Dear colleague,

In the model below, the hydrogen content of your copper-titanium glass follows Sieverts' square-root law at low pressure, and a spread s of the site energies multiplies the solubility by exp(s²/(2k²T²)). I derive this twice, first from the occupation of single sites open to the gas and then by counting arrangements in a closed sample. Each route bounds its own error. After that I set out what each assumes.

The model and the claim

Take the glass as a rigid host with M interstitial sites, each holding at most one hydrogen atom. An atom on site i has the free energy Eᵢ, its vibration included, whatever the other sites hold. The Eᵢ are fixed numbers, drawn independently from the Gaussian density

g(E) = exp[−(E − E₀)²/(2s²)] / (s√(2π)).   (1)

The occupancy θ is the number of dissolved atoms per site in the limit of large M. The temperature T is fixed, k is Boltzmann's constant, and σ = s/kT. In a denominator I treat kT as one symbol. Integrals over E cover the whole real axis.

The gas is ideal H₂ at pressure p. Equilibrium of ½H₂ ⇌ H(dissolved) makes the chemical potential μ of a dissolved atom half that of a molecule. I measure μ and all site energies from half the chemical potential of H₂ at the temperature T and a reference pressure p°, so that

μ = (kT/2) ln(p/p°).   (2)

The claim is that in the dilute limit θ equals

θ₀ = exp[(μ − E₀)/kT + s²/(2k²T²)].   (3)

With (2) this is Sieverts' law,

θ₀ = K√(p/p°),   K = exp(−E₀/kT + σ²/2).   (4)

To say what dilute means, I define an energy E*, the distance Δ of μ below it, and the relative deficit δ:

E* = E₀ − s²/kT,   Δ = E* − μ,   δ = 1 − θ/θ₀.   (5)

We shall find that δ is small if and only if Δ is large compared with both kT and s.

First route: sites open to the gas

Let each site exchange atoms with a reservoir at μ. Since the atoms do not interact, the grand partition function is a product of one factor per site. Put y = (E − μ)/kT for a site of energy E. The empty site has weight 1 and the filled site has weight exp(−y), so the site is filled with probability f = 1/(1 + exp y). By the law of large numbers the average over sites becomes

θ = ∫ g(E) f(E) dE.   (6)

Now use the identity f = exp(−y)(1 − f), and absorb the factor exp(−y) into the Gaussian by completing the square:

−(E − E₀)²/(2s²) − (E − μ)/kT = −(E − E*)²/(2s²) + (μ − E₀)/kT + s²/(2k²T²).

The last two terms are the exponent of (3). Hence g(E) exp(−y) = θ₀ g*(E), where g* is the normalised Gaussian of the same width s centred on E*. Equation (6) turns, without approximation, into

θ = θ₀(1 − δ),   δ = ∫ g*(E) f(E) dE.   (7)

As μ → −∞, f tends to zero at every E while staying below 1, so δ tends to zero and (3) follows. In this limit the energies of the dissolved atoms, distributed as gf/θ, follow g*. The atoms thus sit around E*, lower than the mean site by s²/kT, and δ is the filled fraction of the sites as weighted by g*.

For an upper bound on δ, take any λ between 0 and 1. Then f ≤ exp(−λy), because f < exp(−y) for positive y and f < 1 for negative y. Under g* the variable y is Gaussian with mean Δ/kT and width σ, and completing the square once more gives

δ ≤ exp(λ²σ²/2 − λΔ/kT).

The exponent is least at λ = ΔkT/s² if that lies in the allowed interval, and at λ = 1 for larger Δ. Therefore

δ ≤ exp(−Δ²/(2s²))   for 0 ≤ Δ ≤ s²/kT,   (8a)

δ ≤ exp(σ²/2 − Δ/kT) ≤ exp(−Δ/(2kT))   for Δ ≥ s²/kT.   (8b)

A distance Δ large compared with both s and kT is thus sufficient.

It is also necessary. Every site below μ has f ≥ ½, and such sites carry the weight ½ erfc(Δ/(s√2)) in g*. Every site below E* has f ≥ f(E*), and such sites carry the weight ½. Keeping either group alone in (7) gives

δ ≥ ¼ erfc(Δ/(s√2))   and   δ ≥ 1/[2(1 + exp(Δ/kT))].   (9)

For a broad distribution, s ≫ kT, a margin of a few kT below E* is therefore not enough: the margin must be several s.

Equation (7) also shows how Sieverts' law fails. At μ = E* we have f(E* + u) + f(E* − u) = 1 for any u, while g* is even about E*. So δ = ½ there, for every width. Marking this half point by the subscript h,

pₕ = p° exp(2E*/kT),   θₕ = ½ exp(−σ²/2).   (10)

Since f rises with μ, so does δ. Above pₕ the sites around E* are more than half full, and the occupancy is less than half the Sieverts value. For large σ, (10) shows that this happens while θ is still far below 1.

Finally, kT ∂f/∂μ = f(1 − f) and (2) give the slope of the isotherm on logarithmic axes:

m = d ln θ/d ln p = ½ [1 − (1/θ) ∫ g f² dE].   (11)

The slope lies below the Sieverts value ½ by half the mean filling of the sites on which the atoms sit.

Second route: counting in a closed sample

Now seal N atoms into the sample, with 1 ≤ N < M. I use neither the function f nor the completed square. Give site i the weight bᵢ = exp(−Eᵢ/kT). The canonical partition function Z(N) is the sum, over all sets of N different sites, of the product of their weights, with Z(0) = 1. The chemical potential is the change in the free energy −kT ln Z on adding one atom, so

z = exp(μ/kT) = Z(N)/Z(N + 1).

Define the two sums B₁ = Σ bᵢ and B₂ = Σ bᵢ² over all sites, and multiply Z(N) by B₁. Each term of the product is an arrangement of N atoms together with one further site, which is either empty or already filled.

If it is empty, the term is an arrangement of N + 1 atoms. Each such arrangement arises N + 1 times, since any of its atoms can be the added one. If the further site i is filled, the term contains bᵢ² times an arrangement of N − 1 atoms on the other sites. Writing Zᵢ for the partition function with site i barred, we have

B₁ Z(N) = (N + 1) Z(N + 1) + Σ bᵢ² Zᵢ(N − 1).   (12)

The last sum is positive. It is at most B₂ Z(N − 1), because barring a site removes terms and adds none. The Z(N) are the elementary symmetric polynomials of the positive numbers bᵢ, so Newton's inequalities give Z(N)² ≥ Z(N − 1) Z(N + 1), that is, Z(N − 1)/Z(N) ≤ z. Dividing (12) by B₁ Z(N) then yields

1 − zB₂/B₁ ≤ (N + 1)/(zB₁) ≤ 1.   (13)

This holds for any finite set of site energies.

Let M and N grow at a fixed ratio. Then (N + 1)/M tends to θ, and by the law of large numbers B₁/M and B₂/M tend to w(1/kT) and w(2/kT), where

w(t) = ∫ g(E) exp(−tE) dE.

I find w from a differential equation. The density (1) obeys s² dg/dE = −(E − E₀)g. Differentiating w under the integral and using this relation gives

dw/dt = −E₀w + s² ∫ (dg/dE) exp(−tE) dE = (−E₀ + s²t) w.

The last step is an integration by parts, whose boundary terms vanish because g falls faster than any exponential. With w(0) = 1 the solution is

w(t) = exp(−E₀t + s²t²/2).   (14)

Thus zB₁/M tends to z w(1/kT), which is θ₀ of (3). The term zB₂/B₁ tends to

η = z w(2/kT)/w(1/kT) = exp[(μ − E₀)/kT + 3σ²/2] = θ₀ exp(σ²),   (15)

and (13) becomes

θ₀(1 − η) ≤ θ ≤ θ₀.   (16)

As μ → −∞, η tends to zero, and we have (3) again. For a chosen tolerance ε, the deficit δ is at most ε whenever

μ ≤ E₀ − 3s²/(2kT) − kT ln(1/ε),   or equivalently   θ₀ ≤ ε exp(−σ²).   (17)

The factor exp(σ²) has a meaning in terms of counting. Two atoms placed independently, each with probabilities bᵢ/B₁, choose the same site with probability B₂/B₁², which for large M is exp(σ²)/M. They collide as often as they would on M exp(−σ²) equal sites, and (17) asks that the atoms be few compared with that number.

The two routes in numbers

For a model glass I assume E₀ = −0.05 eV and s = 0.10 eV, at T = 500 K and with p° = 100 kPa. The figures that follow belong to this model and are not properties of your alloy. They are σ = 2.32, E* = −0.282 eV and K = 47.2. The spread raises K by the factor 14.8 over that of a host with all its sites at E₀.

The pressure p is varied in the figure, at these fixed values of E₀, s and T, to show on logarithmic axes the isotherm (6) of the model glass, its Sieverts line (4) and the isotherm of the host with equal sites. At low pressure both isotherms have the slope ½, and the glass lies higher by the factor 14.8. The glass then bends away from its Sieverts line and has fallen to half of it at pₕ = 0.206 Pa, where θ is still only 0.0338.

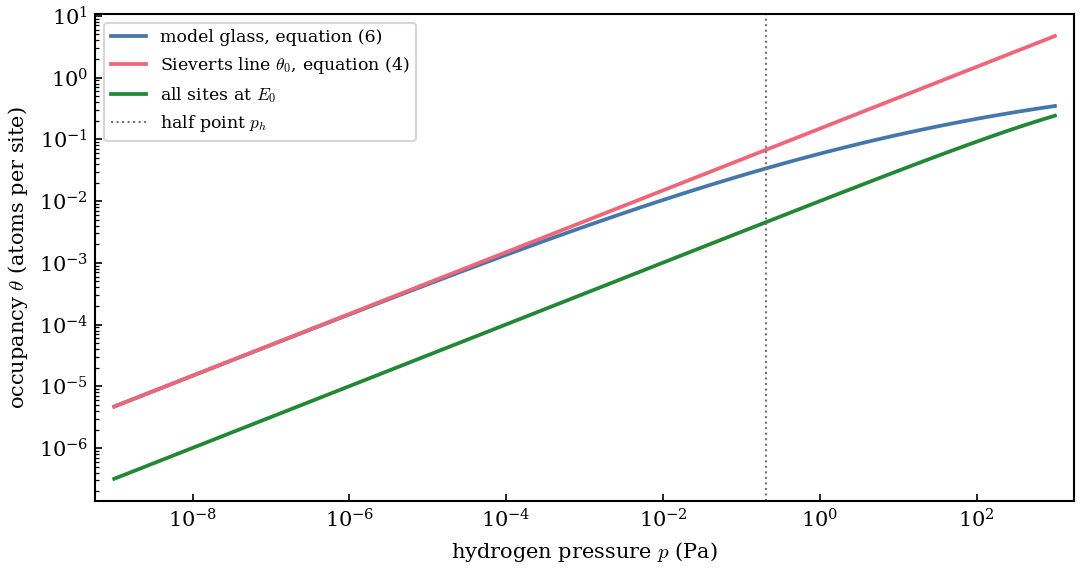

The table gives p from (2), θ₀ from (3), θ from numerical integration of (6), and m from (11).

Δ/kT     p (Pa)     θ₀     θ     θ/θ₀     m
9     3.13 × 10⁻⁹     8.35 × 10⁻⁶     8.34 × 10⁻⁶     0.998     0.499
6     1.26 × 10⁻⁶     1.68 × 10⁻⁴     1.64 × 10⁻⁴     0.979     0.492
3     5.10 × 10⁻⁴     0.00337     0.00286     0.849     0.453
0     0.206     0.0677     0.0338     0.500     0.362
−3     83.0     1.36     0.206     0.151     0.237

At Δ = 3kT, which is just 1.29 s in units of the width, the deficit is 0.151, against 0.0474 for sites of a single energy at the same Δ. At Δ = 6kT it is 0.0214, within the bound η = 0.0366 of the second route. For ε = 0.01, condition (17) guarantees Sieverts' law up to θ₀ = 4.58 × 10⁻⁵, reached at p = 9.42 × 10⁻⁸ Pa.

What each route assumes

Both rest on the same model: equilibrium over all sites, at most one atom per site, no interaction between dissolved atoms, and site energies that loading leaves unchanged. Neither uses the positions of the sites or the barriers between them. The ideal gas enters through (2) alone, so (3) is a statement about μ that needs no gas law, while (4) needs it.

The first route assumes a reservoir that fixes μ, which makes the sites statistically independent. It makes no assumption of diluteness before the limit is taken in (7), and so it gives the whole isotherm. It uses the Gaussian form over the full range of energies: that form makes g* a shifted copy of g, and the symmetry of g* fixes the half point (10). To replace your finite sample by the integral (6), Mθ ≫ 1 is enough. Indeed f² ≤ f, so the site average of f has a relative variance from sample to sample of at most 1/(Mθ).

The second route assumes a fixed number of atoms and defines μ as a difference of free energies. It meets the gas at the end, when this μ is equated with (2) for a large sample. Its inequality (13) needs no distribution at all, and the Gaussian enters through just two numbers, w(1/kT) and w(2/kT). Any density for which both are finite gives Sieverts' law at low pressure with K = w(1/kT), so a square-root isotherm does not by itself show you that the energies are Gaussian.

In a finite sample, the second route replaces (N + 1)/M by θ, which takes N ≫ 1, and it replaces B₁ and B₂ by their means. By (14) the relative variances of these two sums are [exp(σ²) − 1]/M and [exp(4σ²) − 1]/M. Both are small when M ≫ exp(4σ²), which is 2.3 × 10⁹ for the model glass.

The second route yields a sufficient condition and no isotherm beyond it. Its η equals exp(σ²/2 − Δ/kT), the first route's bound for λ = 1, so the two agree in the range of (8b). For a broad distribution the first route reaches further. At Δ = s²/(2kT) we have η = 1 and the lower bound in (16) is empty, whereas (8a) gives δ ≤ exp(−σ²/8), which tends to zero as σ grows.

For your measurements, suppose that you know the number of sites, so that you can convert hydrogen content to θ. The dilute line at one temperature then fixes K, and with it just the combination E₀ − s²/(2kT). To separate the two parameters within this model, follow the isotherm up to the point where it has fallen to half the extrapolated Sieverts line. Equation (10) then gives

s = kT √(−2 ln(2θₕ)),   E₀ = (kT/2) ln(pₕ/p°) + s²/kT.